Exit-surface accumulation through type C boundaries

A solute crosses a barrier film along its grain boundaries and collects in a thin layer on the far side. The layer fills exponentially towards a concentration set by equilibrium with the entry side, with a time constant that combines the capacity of the layer and the resistance of the boundaries. The derivation starts from the quasi-steady flow and then obtains that flow as a limit of the full diffusion problem.

Premises and conventions

The film has thickness L. The coordinate z runs from the entry face, z = 0, to the exit face, z = L. All concentrations are numbers of solute atoms per volume of the region in which they reside.

1. The grains are frozen: they neither take up nor transmit solute. This is the type C regime in its limiting form.
2. The boundaries run straight through the film. They occupy a fraction f of every cross-section parallel to the faces, and their diffusivity D_gb is constant. The concentration in them, u(z,t), is uniform across the boundary width.
3. The entry concentration is fixed: u(0,t) = c_b for t > 0.
4. The exit layer has thickness h and covers the whole exit face. Its concentration c(t) is uniform, and it loses no solute.
5. The exit layer and the boundary ends are in local equilibrium, with constant ratio K = c(t)/u(L,t).
6. Boundaries and exit layer are empty at t = 0.

The constant ratio in premise 5 follows from dilute-solution thermodynamics. Let N_s and N_b be the site densities of layer and boundary, and let μ_s° and μ_b° be the standard chemical potentials per atom. For dilute solute,

μ_s = μ_s° + k_B T ln(c/N_s),
μ_b = μ_b° + k_B T ln(u/N_b).

Setting μ_s = μ_b at z = L gives

K = c/u(L,t) = (N_s/N_b) exp[(μ_b° − μ_s°)/(k_B T)].

At fixed temperature K is therefore independent of concentration. A value K > 1 means that the layer holds more solute per volume than the boundary with which it is in equilibrium.

Quasi-steady flow through the boundaries

Conservation of solute and Fick's law in the boundaries give

∂u/∂t = D_gb ∂²u/∂z².

In the quasi-steady approximation the left side is set to zero, while the exit concentration may still change with time. Then u is linear in z. Its end values are c_b at z = 0 and c/K at z = L, so

u(z,t) = c_b − (c_b − c/K) z/L.

The flux per area of boundary is −D_gb ∂u/∂z = D_gb (c_b − c/K)/L. Boundaries make up the fraction f of the film area, so the flux per area of film is

J = f D_gb (c_b − c/K)/L.

The driving difference contains c/K, the boundary concentration at the exit, and not c itself. The flow therefore stops at c = K c_b, where the chemical potentials at the two ends of the boundary are equal.

Balance of the exit layer

Per area of film, the layer contains h c atoms. It gains solute through the boundaries and loses none, so

h dc/dt = f D_gb (c_b − c/K)/L.

Dividing by h and taking out the factor 1/K gives

dc/dt = [f D_gb/(K h L)] (K c_b − c) = (K c_b − c)/τ,

τ = K h L/(f D_gb).

Let y = c/(K c_b) be the filled fraction. Then dy/dt = (1 − y)/τ with y(0) = 0. Separation of variables gives −ln(1 − y) = t/τ, and hence

c(t) = K c_b [1 − exp(−t/τ)].

This is the quasi-steady accumulation law. The time constant is the product of two quantities: K h, the layer's capacity per film area and per unit of boundary concentration, and L/(f D_gb), the resistance of the boundaries per film area.

Consequences of the law

The flux into the layer is J = h dc/dt = (f D_gb c_b/L) exp(−t/τ). Its integral over all times is (f D_gb c_b/L) τ = K h c_b, which is the final content of the layer.

For t much smaller than τ, expansion of the exponential gives

h c ≈ (f D_gb c_b/L) t.

The ratio K has cancelled. Early accumulation thus measures the transport through the boundaries, and the final level measures the equilibrium. A larger K raises the final level and lengthens τ in the same proportion, leaving the initial rate unchanged.

The time to reach a filled fraction y is t = τ ln[1/(1 − y)]. At fixed K, h, f and D_gb this time is proportional to L, because the thickness enters as a resistance to a steady flow.

The quasi-steady flow as a limit

The boundaries themselves must be filled before a linear profile exists. To find what this changes, keep ∂u/∂t and use the scaled variables

x = z/L, s = t/τ, v = u/c_b.

The diffusion equation becomes

ε ∂v/∂s = ∂²v/∂x², with ε = L²/(D_gb τ) = f L/(K h).

The parameter ε is the capacity of the boundaries divided by that of the exit layer. The balance of the layer, h dc/dt = −f D_gb ∂u/∂z at z = L with c = K u(L,t), becomes

∂v/∂s = −∂v/∂x at x = 1.

The other conditions are v = 1 at x = 0 and v = 0 at s = 0. The filled fraction is y = v(1,s).

The deviation 1 − v vanishes at x = 0. Seek it as a sum of modes φ(x) exp(−λs/ε). Substitution gives

φ″ = −λφ, φ(0) = 0, φ′(1) = (λ/ε) φ(1).

For two modes m and n with different λ, integration by parts yields

(λ_m − λ_n) ∫₀¹ φ_m φ_n dx = φ_m(1) φ_n′(1) − φ_m′(1) φ_n(1) = −(λ_m − λ_n) φ_m(1) φ_n(1)/ε.

The modes are therefore orthogonal in the inner product

⟨φ_m, φ_n⟩ = ∫₀¹ φ_m φ_n dx + φ_m(1) φ_n(1)/ε.

Its second term counts the exit layer's capacity. In this inner product the problem is self-adjoint with a compact inverse, so by the spectral theorem the eigenvalues are real and the modes are complete. Multiplying φ″ = −λφ by φ and integrating gives ∫₀¹ φ′² dx = λ⟨φ, φ⟩, so every λ is positive.

Write λ = β² with β > 0. Then φ = sin βx, and the exit condition becomes

β tan β = ε.

For n = 1, 2, 3, … the left side rises from zero without bound as β goes from (n − 1)π to (n − ½)π, which gives one root β_n in each such interval. In the intervals between them the tangent is negative and there is no root.

At s = 0 the deviation equals 1 throughout the boundary and also at the exit. Its coefficient in mode n is

A_n = [∫₀¹ sin β_n x dx + sin β_n/ε] / [∫₀¹ sin² β_n x dx + sin² β_n/ε].

With ε = β_n tan β_n, the numerator is (1 − cos β_n)/β_n + cos β_n/β_n = 1/β_n. The denominator is ½ − sin 2β_n/(4β_n) + sin 2β_n/(2β_n) = ½ + sin 2β_n/(4β_n). Hence A_n = 4/(2β_n + sin 2β_n), and

y = 1 − Σ_n B_n exp(−β_n² D_gb t/L²), B_n = 4 sin β_n/(2β_n + sin 2β_n).

Now let ε be small. Since β tan β = β² + β⁴/3 + …, the first root satisfies β₁² = ε − ε²/3 + …. The corresponding decay time is

τ₁ = L²/(D_gb β₁²) = τ (1 + ε/3 + …),

and expansion of the amplitude gives B₁ = 1 + ε/6 + ….

For n ≥ 2, sin 2β_n is positive, so |B_n| ≤ 2/β_n < 2/[(n − 1)π]. The decay exponent of such a mode exceeds (n − 1)²π² D_gb t/L² = (n − 1)²π² s/ε. At any fixed s > 0 the sum of these modes therefore vanishes as ε → 0, while the first mode tends to exp(−s). This gives

y → 1 − exp(−t/τ) as ε → 0 at fixed t/τ > 0.

The quasi-steady law is thus the limit in which the boundaries hold little solute compared with the exit layer, f L ≪ K h.

The plot below compares the filled fraction y from the quasi-steady law with the full solution for ε = 1/4 and ε = 1, each summed over its first three modes. The full solution lags behind the quasi-steady law, and the gap is smaller for the smaller ε.

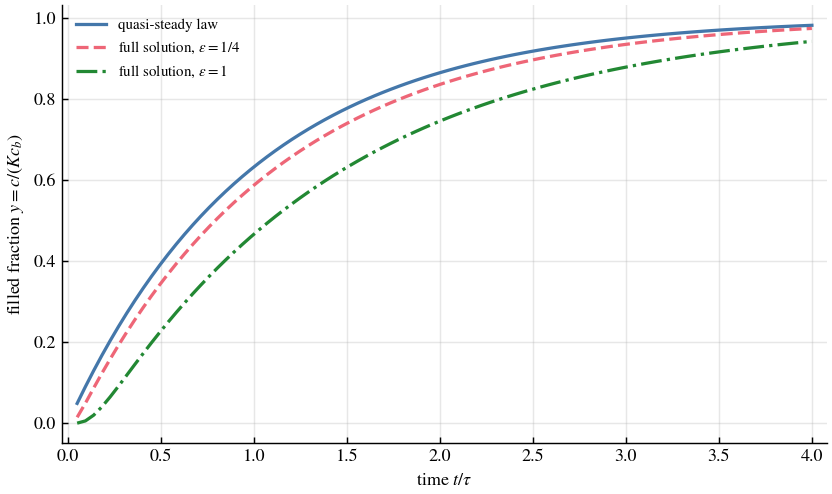

The delay and the mean filling time

For small ε there is an interval L²/D_gb ≪ t ≪ τ in which the higher modes have decayed and the layer is still nearly empty. There y ≈ 1 − B₁(1 − t/τ₁) ≈ t/τ − ε/6. Multiplication by K h c_b, with ετ = L²/D_gb, gives

h c ≈ (f D_gb c_b/L) [t − L²/(6D_gb)].

The accumulation line is displaced by the delay L²/(6D_gb), which is the time lag due to filling the boundaries.

A further result holds for every ε > 0. Define the mean filling time as θ = ∫₀^∞ (1 − y) dt, and set w(x) = ∫₀^∞ (1 − v) ds. The integrals converge because every mode decays. Integrating the diffusion equation over s, with v rising from 0 to 1, gives w″ = −ε. Integrating the exit condition gives w′(1) = 1, and the entry condition gives w(0) = 0. Therefore

w(x) = (1 + ε)x − εx²/2, w(1) = 1 + ε/2.

Since θ = τ w(1),

θ = τ + L²/(2D_gb).

The quasi-steady law has mean filling time τ. Storage in the boundaries adds L²/(2D_gb), whatever the capacity of the exit layer.

Illustration: Cu on the far side of a TiN film

Consider a model of Cu crossing 50 nm of TiN at 600 K, with an anneal of 3600 s. The transport, geometry and equilibrium parameters below are assumed, so the results belong to the model.

The boundary diffusivity follows D_gb = D₀ exp[−Q/(k_B T)], with assumed D₀ = 10⁻⁵ cm²/s and Q = 1.0 eV. This gives

D_gb = 3.98 × 10⁻¹⁴ cm²/s.

The grains are square columns repeating with an assumed period d = 10 nm, separated by boundaries of assumed width δ = 0.5 nm. Each period contains a grain of side d − δ, so the boundary area fraction is

f = 1 − (1 − δ/d)² = 0.0975.

The exit layer has assumed thickness h = 1 nm and assumed equilibrium ratio K = 100. The assumed entry concentration is c_b = 10¹⁹ cm⁻³.

The time constant is

τ = K h L/(f D_gb) = 1.29 × 10⁴ s.

The quasi-steady law then gives, at the end of the anneal,

c/(K c_b) = 1 − exp(−t/τ) = 0.244,
c = 2.44 × 10²⁰ cm⁻³,
h c = 2.44 × 10¹³ cm⁻².

The full solution tests the quasi-steady step. The capacity ratio is ε = f L/(K h) = 0.0488, and the first root of β tan β = ε is β₁ = 0.219. The first mode gives a filled fraction of 0.235. With r = exp(−π² D_gb t/L²), the bounds on B_n and on the exponents limit the sum of all higher modes to (2/π) r/(1 − r) = 1.6 × 10⁻²⁵.

The quasi-steady fraction exceeds the fraction from the full solution by 4.0 percent of the latter. The delay L²/(6D_gb) is 105 s, and the mean filling time is θ = 1.32 × 10⁴ s. For this model, the full solution places 2.35 × 10¹³ Cu atoms per cm² in the exit layer by the end of the anneal.